# Flux of a transported element in terms of gas-phase solubility

## Quantities and statement

A solid element A is carried through a gas by an agent element X. Here A is tungsten, X is bromine, and the gas contains Br, Br$_2$ and several tungsten bromides. The transport is one-dimensional along $z$. The following conventions hold throughout.

- $c$ is the total molar concentration of the gas and $x_i$ the mole fraction of species $i$, so $\sum_i x_i = 1$.
- One molecule of species $i$ contains $a_i$ atoms of A and $b_i$ atoms of X. For WBr$_5$, $a_i=1$ and $b_i=5$; for Br$_2$, $a_i=0$ and $b_i=2$.
- $N_i$ is the molar flux of species $i$ in a fixed frame, positive toward increasing $z$. The total molar flux is $N=\sum_i N_i$. It is the Stefan flow.

The mean numbers of A and X atoms per gas molecule are

$$x_A=\sum_i a_i x_i,\qquad x_X=\sum_i b_i x_i .$$

These are not mole fractions, and they can exceed one: pure Br$_2$ has $x_X=2$. The gas-phase solubility of A is the atom ratio

$$\lambda=\frac{x_A}{x_X},\qquad x_X>0 .$$

The element fluxes count atoms in the same way:

$$N_A=\sum_i a_iN_i,\qquad N_X=\sum_i b_iN_i .$$

Let all gas species have the same diffusivity $D$, and let the net flux of X vanish. Then

$$\boxed{\,N_A=-\,cD\,x_X\,\frac{d\lambda}{dz}\,}$$

The prefactor $c\,x_X$ is the concentration of X atoms in the gas, summed over all molecules that contain them. The Stefan flow need not vanish. It is contained in the formula, as both derivations show.

The condition $N_X=0$ follows from conservation. Let $r_i$ be the molar production rate of species $i$ by gas reactions. The species balance is

$$\frac{\partial (c x_i)}{\partial t}+\frac{\partial N_i}{\partial z}=r_i .$$

Reactions conserve atoms, so $\sum_i b_i r_i=0$. Multiplication by $b_i$ and summation give

$$\frac{\partial (c x_X)}{\partial t}+\frac{\partial N_X}{\partial z}=0 .$$

In a steady state $N_X$ is therefore uniform. If no X crosses one of the bounding surfaces, and that surface is at rest, then $N_X=0$ at every $z$. The same argument with $a_i$ makes $N_A$ uniform in a steady state, although the individual $N_i$ can vary where molecules react.

## First derivation: Maxwell–Stefan equations

For an ideal gas at uniform pressure, without external forces and without thermal diffusion, the Maxwell–Stefan equations read

$$\frac{dx_i}{dz}=\sum_j\frac{x_iN_j-x_jN_i}{c\,D_{ij}} .$$

The term $j=i$ is zero. Let every pair have the same diffusivity, $D_{ij}=D$. The factor $cD$ then leaves the sum:

$$cD\,\frac{dx_i}{dz}=x_i\sum_jN_j-N_i\sum_jx_j=x_iN-N_i .$$

Solved for the flux, this is

$$N_i=x_iN-cD\,\frac{dx_i}{dz}. \tag{1}$$

The first term is transport by the Stefan flow, the second is diffusion relative to it. Neither $c$ nor $D$ has been differentiated, so both may depend on $z$ through the temperature.

Equation (1) is linear in the mole fractions, with the same coefficients for every species. Multiplication by $a_i$ or $b_i$ and summation therefore give equations of the same form for the elements:

$$N_A=x_AN-cD\,\frac{dx_A}{dz},\qquad N_X=x_XN-cD\,\frac{dx_X}{dz}. \tag{2}$$

The condition $N_X=0$ determines the Stefan flow:

$$N=\frac{cD}{x_X}\frac{dx_X}{dz}. \tag{3}$$

The net molar flow is thus toward the side where a molecule contains more X atoms on average. Convection of X in that direction balances its diffusion in the opposite direction.

Insertion of (3) into the first equation of (2) gives

$$N_A=cD\left(\frac{x_A}{x_X}\frac{dx_X}{dz}-\frac{dx_A}{dz}\right).$$

By the quotient rule,

$$x_X\frac{d}{dz}\!\left(\frac{x_A}{x_X}\right)=\frac{dx_A}{dz}-\frac{x_A}{x_X}\frac{dx_X}{dz}.$$

The bracket is the negative of this expression. Hence

$$N_A=-cD\,x_X\frac{d\lambda}{dz},$$

which is the stated law. No term in $N$ was dropped.

## Second derivation: balance of molecular exchanges

This derivation counts molecules that cross a plane. It does not start from a differential flux equation.

Consider a plane at $z$ and two thin gas layers centred at $z-\ell/2$ and $z+\ell/2$. Label their compositions by L and R. Per unit area and time, $\Gamma_+$ moles of molecules pass from L to R and $\Gamma_-$ moles pass from R to L. Equal mobility of all species is expressed by one premise: the molecules that cross are a sample of their layer, taken without regard to species.

A molecule from L then carries on average $x_X^L$ atoms of X and $x_A^L$ atoms of A. The net fluxes of the elements are

$$N_X=\Gamma_+x_X^L-\Gamma_-x_X^R,\qquad N_A=\Gamma_+x_A^L-\Gamma_-x_A^R .$$

Vanishing net flux of X means that the two one-way fluxes of X atoms are equal. Call their common value $G$:

$$\Gamma_+x_X^L=\Gamma_-x_X^R=G .$$

Since $x_A=\lambda x_X$ in each layer, the flux of A becomes

$$N_A=\Gamma_+x_X^L\lambda^L-\Gamma_-x_X^R\lambda^R=G\,(\lambda^L-\lambda^R). \tag{4}$$

Equal numbers of X atoms pass in the two directions. Those from L are accompanied by $\lambda^L$ atoms of A per X atom, those from R by $\lambda^R$. The difference is the net transport of A.

It remains to express $G$ by the diffusivity. Let $\Gamma=(\Gamma_++\Gamma_-)/2$ be the mean exchange rate. With $\Gamma_+=G/x_X^L$ and $\Gamma_-=G/x_X^R$,

$$2\Gamma=G\left(\frac1{x_X^L}+\frac1{x_X^R}\right),\qquad G=\Gamma\,\frac{2x_X^Lx_X^R}{x_X^L+x_X^R}. \tag{5}$$

The diffusivity is defined by the flux of a species relative to the total molar flow $N=\Gamma_+-\Gamma_-$. For any species,

$$\Gamma_+x_i^L-\Gamma_-x_i^R=N\,\frac{x_i^L+x_i^R}{2}+\Gamma\,(x_i^L-x_i^R).$$

The last term is the diffusive part. For small $\ell$ it tends to $-\Gamma\ell\,dx_i/dz$. It equals $-cD\,dx_i/dz$ if

$$\Gamma\ell\to cD\qquad(\ell\to0).$$

This identification holds for every species with the same $D$.

Combination of (4) and (5) gives

$$N_A=\Gamma\ell\;\frac{2x_X^Lx_X^R}{x_X^L+x_X^R}\;\frac{\lambda^L-\lambda^R}{\ell}.$$

As $\ell\to0$, the first factor tends to $cD$. The second tends to $x_X(z)$, because $x_X^L$ and $x_X^R$ both do. The third tends to $-d\lambda/dz$. Therefore

$$N_A=-cD\,x_X\frac{d\lambda}{dz}.$$

The Stefan flow is present here as the inequality of $\Gamma_+$ and $\Gamma_-$. It did not have to be calculated, since the balance of X atoms fixes the ratio $\Gamma_+/\Gamma_-=x_X^R/x_X^L$.

## What each route assumes

**Both routes** use $N_X=0$ at the plane considered, $x_X>0$, differentiable composition profiles and one diffusivity for all species. Composition differences are the sole cause of diffusion. Neither route uses chemical equilibrium in the gas, a uniform temperature or a steady state. Conservation of atoms in reactions and a steady state enter when $N_X=0$ is inferred from the surfaces, or when $N_A$ is taken as uniform.

**The first route** assumes the Maxwell–Stefan equations with the conditions stated there: ideal gas, uniform pressure, no external forces and no thermal diffusion. Equal diffusivity means $D_{ij}=D$ for every pair of different species. This equality is used where $cD$ is taken out of the sum over $j$.

**The second route** assumes that crossing molecules are sampled without regard to species, and that $\Gamma\ell$ has the finite limit $cD$. Sampling without regard to species replaces the equality of the pair diffusivities. It also excludes thermal diffusion, because a temperature difference then cannot favour one species over another in the exchange. The route needs no equation for the friction between pairs of species.

## Integration between two surfaces

Let a source surface lie at $z=0$ and a deposition surface at $z=L$, both at rest, in a steady state. Define

$$s(z)=\int_0^z\frac{dz'}{cD},\qquad \sigma=s(L).$$

The law becomes $N_A/x_X=-d\lambda/ds$. Since $N_A$ is uniform,

$$N_A=\frac{\lambda_0-\lambda_L}{\displaystyle\int_0^{\sigma}\frac{ds}{x_X}} . \tag{6}$$

Subscripts $0$ and $L$ denote the two surfaces. A moves from the higher to the lower solubility, whatever the signs of the individual species fluxes.

The integral requires $x_X(s)$. Suppose that the molecules react at the surfaces but not in the gas between them. Then every $N_i$ is uniform, and so is $N$. Equation (3) reads $dx_X/ds=Nx_X$, with the solution

$$x_X=x_{X,0}\,e^{Ns},\qquad N=\frac1\sigma\ln\frac{x_{X,L}}{x_{X,0}} .$$

For $N\neq0$ the integral is

$$\int_0^\sigma\frac{ds}{x_X}=\frac1N\left(\frac1{x_{X,0}}-\frac1{x_{X,L}}\right),$$

so that

$$N_A=\frac{\lambda_0-\lambda_L}{\sigma}\;\frac{\ln(x_{X,L}/x_{X,0})}{1/x_{X,0}-1/x_{X,L}} . \tag{7}$$

The flux of each species follows from (1), which is now $dx_i/ds=Nx_i-N_i$ with constant $N$ and $N_i$. Its solution with the two end values gives

$$N_i=N\,\frac{x_{i,0}\,e^{N\sigma}-x_{i,L}}{e^{N\sigma}-1}. \tag{8}$$

## Tungsten in bromine: a model calculation

A model gas at 10 kPa contains Br, Br$_2$, WBr$_4$, WBr$_5$ and WBr$_6$. The source is at 900 K, the deposition surface at 1100 K, and their distance is 10 cm. Both surfaces are pure solid tungsten of unit activity, in equilibrium with the adjacent gas. No other solid is present. The equilibria are

$$\mathrm{Br_2\rightleftharpoons2\,Br}\quad(K_D),\qquad \mathrm{W(s)}+\tfrac n2\,\mathrm{Br_2\rightleftharpoons WBr}_n\quad(K_n),\qquad n=4,5,6 .$$

The equilibrium constants refer to a standard pressure $p^\circ$ of 100 kPa. Their values are assumed parameters of the model:

| Constant | Source | Deposition surface |
|---|---|---|
| $K_D$ | 3 × 10⁻⁶ | 4 × 10⁻⁴ |
| $K_4$ | 10 | 4 |
| $K_5$ | 20 | 3 |
| $K_6$ | 5 | 0.3 |

With $P=p/p^\circ$ and $w=x_{\mathrm{Br_2}}$, the mass-action laws give

$$x_{\mathrm{Br}}=\sqrt{K_Dw/P},\qquad x_{\mathrm{WBr}_n}=K_nP^{\,n/2-1}w^{n/2}.$$

The condition that all mole fractions sum to one fixes $w$ at each surface:

$$w+\sqrt{K_Dw/P}+K_4Pw^2+K_5P^{3/2}w^{5/2}+K_6P^2w^3=1 .$$

The left side increases with $w$, is zero at $w=0$ and exceeds one at $w=1$. There is thus one root between these limits. The resulting compositions are:

| Quantity | Source | Deposition surface |
|---|---|---|
| $x_{\mathrm{Br}}$ | 0.00405 | 0.0532 |
| $x_{\mathrm{Br_2}}$ | 0.548 | 0.706 |
| $x_{\mathrm{WBr_4}}$ | 0.300 | 0.200 |
| $x_{\mathrm{WBr_5}}$ | 0.140 | 0.0398 |
| $x_{\mathrm{WBr_6}}$ | 0.00821 | 0.00106 |
| $x_A$ (W atoms per molecule) | 0.448 | 0.240 |
| $x_X$ (Br atoms per molecule) | 3.05 | 2.47 |
| $\lambda$ | 0.147 | 0.0974 |

The solubility is higher at the source, so tungsten moves to the hotter surface in this model.

The temperature is taken as linear in $z$. The common diffusivity at the stated pressure is assumed to be $D=D_r(T/T_r)^{3/2}$, with assumed values $D_r$ = 3 cm$^2$/s and $T_r$ = 1000 K. The ideal-gas law gives $c=p/(RT)$. With $c_r=p/(RT_r)$, the product is $cD=c_rD_r(T/T_r)^{1/2}$, and integration over the linear profile gives

$$\sigma=\frac{L}{c_rD_r}\,\frac{2\sqrt{T_r}}{\sqrt{T_0}+\sqrt{T_L}} .$$

For a gas that does not react between the surfaces, (7) yields a tungsten flux of 4.90 × 10⁻⁴ mol/(m$^2$ s). The Stefan flow is $N$ = −7.60 × 10⁻⁴ mol/(m$^2$ s). Its negative sign means a net molar flow toward the source, against the tungsten flux.

Equation (8) resolves the result into species:

| Species | $N_i$ in mol/(m$^2$ s) |
|---|---|
| Br | −1.99 × 10⁻⁴ |
| Br$_2$ | −0.00105 |
| WBr$_4$ | 1.73 × 10⁻⁴ |
| WBr$_5$ | 2.95 × 10⁻⁴ |
| WBr$_6$ | 2.23 × 10⁻⁵ |

The three bromides move to the deposition surface, while Br and Br$_2$ return to the source. The bromine atoms balance. The sum of the three bromide fluxes equals the tungsten flux from (7).

If the Stefan term $x_AN$ is omitted from (2), the tungsten flux becomes $(x_{A,0}-x_{A,L})/\sigma$, or 7.49 × 10⁻⁴ mol/(m$^2$ s). This exceeds the value from (7) by a factor of 1.53. The difference arises because the convective contribution $x_AN$ is negative here.

The plot below shows the two terms of $N_A$ in (2) and their sum between the source at 900 K and the deposition surface at 1100 K, for a total pressure of 10 kPa and no reactions in the gas. The diffusive term falls from 8.31 × 10⁻⁴ mol/(m$^2$ s) at the source to 6.73 × 10⁻⁴ mol/(m$^2$ s) at the deposition surface. The opposing Stefan term weakens by the same amount, so the tungsten flux stays uniform.

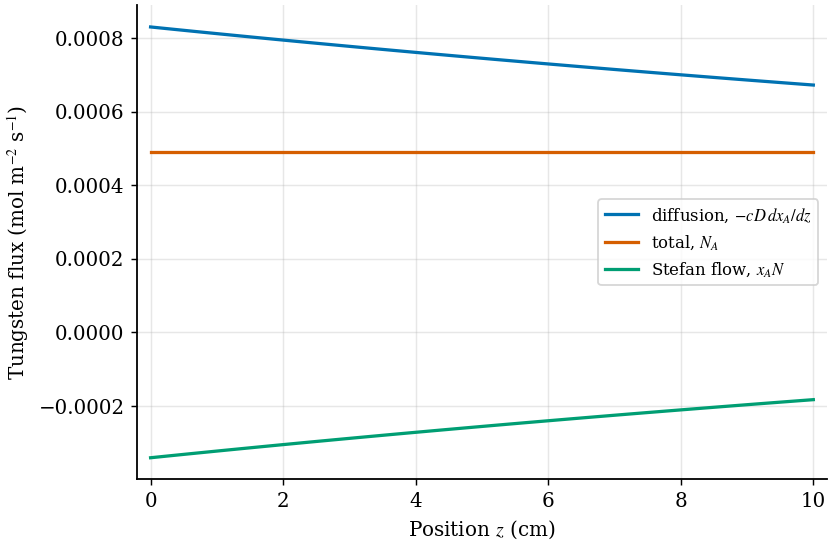

Reactions between the surfaces can change $x_X(s)$ in (6), but not the law itself. Let the end compositions and $\sigma$ stay the same, and let $x_X$ remain between its two end values. The integral in (6) then lies between $\sigma/x_{X,0}$ and $\sigma/x_{X,L}$. The tungsten flux accordingly lies between 4.42 × 10⁻⁴ and 5.46 × 10⁻⁴ mol/(m$^2$ s), whatever the reaction rates in the gas.